# Exchange degeneracy, its removal and the Pauli exclusion principle

## 1. Conventions and premises

Let $\mathcal H_1$ be the state space of one particle, spin included, with orthonormal basis $\{|i\rangle\}$. For $N$ particles the product kets

$$|k\rangle=|k_1,\dots,k_N\rangle=|k_1\rangle\otimes\dots\otimes|k_N\rangle$$

form an orthonormal basis of $\mathcal H_N=\mathcal H_1^{\otimes N}$. The indices $i,j$ label one-particle states, and $r,s$ label the slots of the product. A one-particle operator $x$ acting on slot $r$ is written $x_r$.

For a permutation $\sigma$ in the symmetric group $S_N$, let $P_\sigma$ move the content of slot $r$ to slot $\sigma(r)$:

$$P_\sigma|k_1,\dots,k_N\rangle=|k_{\sigma^{-1}(1)},\dots,k_{\sigma^{-1}(N)}\rangle .$$

Two applications give the product rule. Since $P_\sigma$ permutes an orthonormal basis, it is unitary:

$$P_\sigma P_\tau=P_{\sigma\tau},\qquad P_\sigma^\dagger=P_{\sigma^{-1}} . \tag{1}$$

**Premise 1 (indistinguishability).** Every observable $O$ of $N$ identical particles, the Hamiltonian included, satisfies $[O,P_\sigma]=0$ for all $\sigma$.

**Premise 2 (symmetrisation postulate).** The physical states of a given species are the nonzero vectors with

$$P_\sigma|\Psi\rangle=\chi(\sigma)|\Psi\rangle\quad\text{for all }\sigma, \tag{2}$$

where $\chi(\sigma)=1$ for bosons and $\chi(\sigma)=\operatorname{sgn}\sigma$ for fermions. Vectors that differ by a nonzero factor describe the same state.

**Premise 3 (spin and statistics).** Electrons, protons and neutrons, which have spin 1/2, are fermions.

For both choices of $\chi$,

$$\chi(\sigma\tau)=\chi(\sigma)\chi(\tau),\qquad \chi(\sigma^{-1})=\chi(\sigma)=\pm1 . \tag{3}$$

Sections 2 and 3 do not use Premise 2.

## 2. The kets of one occupation set

The occupation $n_i$ of a product ket is the number of slots that contain $i$, so $\sum_i n_i=N$. It is the eigenvalue of

$$\hat n_i=\sum_{r=1}^N\big(|i\rangle\langle i|\big)_r ,$$

which commutes with every $P_\sigma$. Define the **exchange space** $\mathcal E\{n_i\}$ as the span of all product kets with the occupation set $\{n_i\}$. Each product ket belongs to one set, so $\mathcal H_N$ is the orthogonal sum of the exchange spaces.

Fix one ket $|k\rangle$ in $\mathcal E$. Two sequences have the same occupations if and only if one is a rearrangement of the other. Hence the kets $P_\sigma|k\rangle$ span $\mathcal E$, and every $P_\sigma$ maps $\mathcal E$ into itself.

To count the distinct kets, let $G$ be the subgroup of permutations with $P_\sigma|k\rangle=|k\rangle$. Its elements permute the $n_i$ slots containing $i$ among themselves, independently for each $i$. Its order is therefore

$$g=\prod_i n_i!\,,\qquad 0!=1 .$$

By (1), $P_\sigma|k\rangle=P_\tau|k\rangle$ holds if and only if $\tau^{-1}\sigma\in G$. Thus each distinct ket occurs $g$ times as $\sigma$ runs through the $N!$ permutations. Distinct product kets are orthogonal, so

$$D=\dim\mathcal E=\frac{N!}{\prod_i n_i!}. \tag{4}$$

## 3. Exchange degeneracy

Take independent particles, $H=\sum_r h_r$, and choose the basis so that $h|i\rangle=\varepsilon_i|i\rangle$. Every vector of $\mathcal E$ then has the energy

$$E=\sum_i n_i\varepsilon_i . \tag{5}$$

This $D$-fold degeneracy is the **exchange degeneracy**. For $D>1$, a measurement of all the $\hat n_i$ fixes the space $\mathcal E$ but does not single out a state in it.

The choice of vector affects predictions. For $N=2$ and $i\ne j$, consider

$$|\theta\rangle=\cos\theta\,|i,j\rangle+\sin\theta\,|j,i\rangle .$$

Let $x$ be a Hermitian one-particle operator with elements $x_{ij}=\langle i|x|j\rangle$. The product $x_1x_2$ is compatible with Premise 1. Its two diagonal elements are $x_{ii}x_{jj}$, and its two off-diagonal elements are $x_{ij}x_{ji}=|x_{ij}|^2$. Therefore

$$\langle\theta|x_1x_2|\theta\rangle=x_{ii}x_{jj}+|x_{ij}|^2\sin2\theta .$$

For $x_{ij}\neq0$ this depends on $\theta$, although the occupations do not. Premise 1 and the occupations thus leave the prediction undetermined.

## 4. Projectors onto the physical states

Define

$$\Pi=\frac1{N!}\sum_{\sigma\in S_N}\chi(\sigma)P_\sigma .$$

For bosons this is the symmetriser $S$, and for fermions the antisymmetriser $A$.

**Action of a permutation.** Multiply by $P_\tau$ and substitute $\rho=\tau\sigma$. As $\sigma$ runs once through $S_N$, so does $\rho$, and (3) gives $\chi(\sigma)=\chi(\tau)\chi(\rho)$. The substitution $\rho=\sigma\tau$ does the same for multiplication from the right. Hence

$$P_\tau\Pi=\Pi P_\tau=\chi(\tau)\,\Pi . \tag{6}$$

**Hermiticity.** By (1), taking the adjoint replaces $P_\sigma$ by $P_{\sigma^{-1}}$. By (3), $\sigma$ and $\sigma^{-1}$ have the same real coefficient, so $\Pi^\dagger=\Pi$.

**Idempotence.** By (6),

$$\Pi^2=\frac1{N!}\sum_\tau\chi(\tau)P_\tau\Pi=\frac1{N!}\sum_\tau\chi(\tau)^2\,\Pi=\Pi .$$

**Range.** By (6), every vector $\Pi|\Phi\rangle$ satisfies (2). Conversely, if $|\Psi\rangle$ satisfies (2), each term of $\Pi|\Psi\rangle$ equals $|\Psi\rangle/N!$, so $\Pi|\Psi\rangle=|\Psi\rangle$.

So $\Pi$ is the orthogonal projector onto the physical subspace. Premise 1 gives $[H,\Pi]=0$. A state that obeys (2) at one time therefore obeys it at all times.

## 5. Removal of the degeneracy

**At most one state.** Write an arbitrary vector of $\mathcal E$ as $|\Phi\rangle=\sum_\sigma c_\sigma P_\sigma|k\rangle$. By (6),

$$\Pi|\Phi\rangle=\Big(\sum_\sigma c_\sigma\chi(\sigma)\Big)\,\Pi|k\rangle .$$

A physical vector equals its own projection, so every physical vector in $\mathcal E$ is a multiple of $\Pi|k\rangle$. There is one physical state if $\Pi|k\rangle\ne0$, and none if $\Pi|k\rangle=0$.

**The norm decides.** Use $\Pi^\dagger\Pi=\Pi$. By orthonormality, $\langle k|P_\sigma|k\rangle$ is 1 for $\sigma\in G$ and 0 otherwise. Then

$$\big\|\Pi|k\rangle\big\|^2=\langle k|\Pi|k\rangle=\frac1{N!}\sum_{\sigma\in G}\chi(\sigma). \tag{7}$$

**Bosons.** Each of the $g$ terms in (7) equals 1:

$$\big\|S|k\rangle\big\|^2=\frac{\prod_i n_i!}{N!}=\frac1D . \tag{8}$$

This is positive for every occupation set. Each distinct ket occurs in $S|k\rangle$ with the coefficient $g/N!=1/D$, so the normalised state is

$$|\{n_i\}\rangle_S=\sqrt D\,S|k\rangle=\frac1{\sqrt D}\sum_{k'}|k'\rangle , \tag{9}$$

where $k'$ runs over the $D$ distinct product kets of $\mathcal E$.

**Fermions with all $n_i\le1$.** Here $G$ consists of the identity alone, and (7) gives

$$\big\|A|k\rangle\big\|^2=\frac1{N!},\qquad |\{n_i\}\rangle_A=\sqrt{N!}\,A|k\rangle . \tag{10}$$

The convention $k_1<\dots<k_N$ fixes the sign. Let $q$ denote position and spin, and put $\varphi_i(q)=\langle q|i\rangle$. The signed sum over permutations is the Leibniz expansion of a determinant, so the wave function is the Slater determinant

$$\Psi(q_1,\dots,q_N)=\frac1{\sqrt{N!}}\det\big[\varphi_{k_s}(q_r)\big]_{r,s=1}^N .$$

**Fermions with some $n_i\ge2$.** Two slots contain the same label, so their transposition $t$ lies in $G$. The map $\sigma\mapsto t\sigma$ is a bijection of $G$ that reverses every sign:

$$\sum_{\sigma\in G}\operatorname{sgn}\sigma=\sum_{\sigma\in G}\operatorname{sgn}(t\sigma)=-\sum_{\sigma\in G}\operatorname{sgn}\sigma .$$

The sum vanishes, and (7) gives

$$A|k\rangle=0 . \tag{11}$$

**Result.** An occupation set of orthonormal one-particle states has $N!/\prod_i n_i!$ product kets. Their span contains exactly one symmetric state. It contains exactly one antisymmetric state if all $n_i\le1$, and none otherwise. Under Premise 2 the occupations determine the state, and the exchange degeneracy is removed.

## 6. The Pauli exclusion principle

The exchange spaces are mutually orthogonal, sum to $\mathcal H_N$, and are each mapped into themselves by $\Pi$. The states (9) therefore form an orthonormal basis for $N$ bosons, and the states (10) form one for $N$ fermions.

Every fermion state is thus a superposition of states with all $n_i\le1$, and the probability of measuring $n_i\ge2$ is zero. Any normalised one-particle state can be made a member of the basis $\{|i\rangle\}$. Hence:

**No two identical fermions occupy the same one-particle state, spin included.**

Equations (7) to (11) do not use the form of $H$, so the principle also holds for interacting particles.

## 7. A pair observable in the symmetric state

Let $Q=\sum_{r<s}x_rx_s$. It commutes with all $P_\sigma$, and the state (9) is unchanged by them. So ${}_S\langle\{n_i\}|Q|k\rangle$ has the same value for all $D$ kets $|k\rangle$, and

$$\langle Q\rangle_S=\sqrt D\;{}_S\langle\{n_i\}|Q|k\rangle=\sum_{k'}\langle k'|Q|k\rangle .$$

The term $x_rx_s$ leaves the other slots unchanged. A contributing $k'$ has the same occupations as $k$, so it is either $k$ itself or $k$ with slots $r$ and $s$ swapped. The swapped ket is distinct when $k_r\ne k_s$, and it then contributes $|x_{k_rk_s}|^2$. There are $n_in_j$ pairs of slots holding the labels $i\neq j$. Therefore

$$\langle Q\rangle_S=\langle k|Q|k\rangle+\sum_{i<j}n_in_j|x_{ij}|^2 . \tag{12}$$

A sum of one-particle operators has no such exchange term, because changing a single slot changes the occupations. Its expectation value is the same in $|k\rangle$ and in the state (9).

## 8. Illustration: four ²³Na atoms with occupations (2,1,1)

**Statistics.** Treat each atom as one particle, with all four in the same fixed internal state. A ²³Na atom consists of 11 protons, 12 neutrons and 11 electrons. Exchanging two atoms amounts to 34 transpositions of identical fermions, each giving a factor $-1$ by Premises 2 and 3. The number is even, so the atoms are bosons.

**Model.** Take non-interacting atoms of mass $m=$ 23 amu in a one-dimensional harmonic trap with an assumed frequency $\omega/2\pi=$ 100 Hz. The levels are $\varepsilon_i=(i+\tfrac12)\hbar\omega$, and the occupations are $(n_0,n_1,n_2)=(2,1,1)$.

**Counting.** By (4), the exchange space has dimension $D=4!/(2!\,1!\,1!)=$ 12. By (5), all its vectors have $E=5\hbar\omega=$ 3.31 × 10⁻³¹ J. For $|k\rangle=|0,0,1,2\rangle$, equation (8) gives $\|S|k\rangle\|^2=2!/4!=$ 0.0833. The physical state is

$$\begin{aligned}|\{2,1,1\}\rangle_S=\frac1{\sqrt D}\big(&|0,0,1,2\rangle+|0,0,2,1\rangle+|0,1,0,2\rangle+|0,1,2,0\rangle\\ {}+{}&|0,2,0,1\rangle+|0,2,1,0\rangle+|1,0,0,2\rangle+|1,0,2,0\rangle\\ {}+{}&|1,2,0,0\rangle+|2,0,0,1\rangle+|2,0,1,0\rangle+|2,1,0,0\rangle\big),\end{aligned}$$

with the common amplitude $1/\sqrt D=$ 0.289. The orthogonal complement in $\mathcal E$, of dimension 11, contains no physical state. Since $n_0=2$, equation (11) shows that four identical fermions in one internal state have no state with these occupations.

**Centre of mass.** Let $x$ be the position, $X=\frac14\sum_rx_r$ and $\ell=\sqrt{\hbar/m\omega}=$ 2.10 µm. With the oscillator ladder operators, $x=\ell(a+a^\dagger)/\sqrt2$. Hence $x_{ij}=0$ unless $|i-j|=1$, and

$$|x_{i,i+1}|^2=\frac{i+1}{2}\,\ell^2,\qquad (x^2)_{ii}=\Big(i+\frac12\Big)\ell^2 .$$

Because $x_{ii}=0$, both $\langle X\rangle$ and $\langle k|Q|k\rangle$ vanish. The one-particle term and the exchange term (12) are

$$\Big\langle\sum_r x_r^2\Big\rangle=\Big(2\cdot\frac12+\frac32+\frac52\Big)\ell^2=5\ell^2,\qquad \langle Q\rangle_S=2\cdot\frac{\ell^2}{2}+\ell^2=2\ell^2 .$$

Insert them in $(4X)^2=\sum_rx_r^2+2Q$. The product ket $|k\rangle$, which Premise 2 excludes, would give the spread $\Delta X=\sqrt{\langle X^2\rangle}=\sqrt5\,\ell/4=$ 1.17 µm. The symmetric state gives

$$\Delta X=\frac{\sqrt{5+4}}{4}\,\ell=\frac34\,\ell .$$

The model's prediction for the four atoms is therefore $\Delta X=$ 1.57 µm, larger by the factor $3/\sqrt5=$ 1.34 than that of a product ket with the same occupations and energy.

The spread $\Delta X$ can be followed through an exchange space in the simpler case of two particles in the levels 0 and 1, where the kets $|\theta\rangle$ of Section 3 give $\Delta X=\tfrac12\ell\sqrt{2+\sin2\theta}$ for $X=\tfrac12(x_1+x_2)$, plotted here against $\theta$ with the same $\ell=$ 2.10 µm. All these kets have the same occupations and energy, yet their spreads lie on both sides of the product-ket value of 1.48 µm. Premise 2 leaves a single point of the curve: the maximum of 1.82 µm at $\theta=\pi/4$ for bosons, or the minimum of 1.05 µm at $\theta=3\pi/4$ for fermions of the same mass.

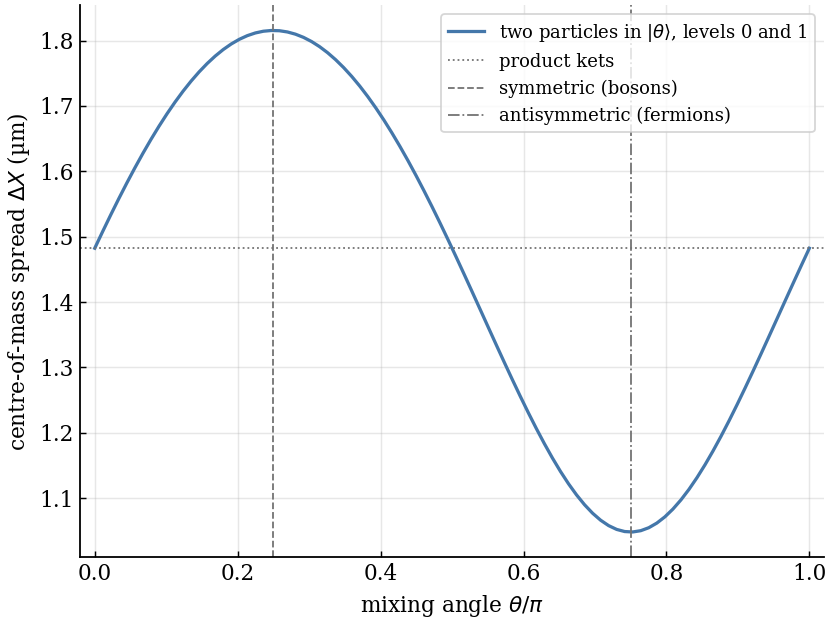

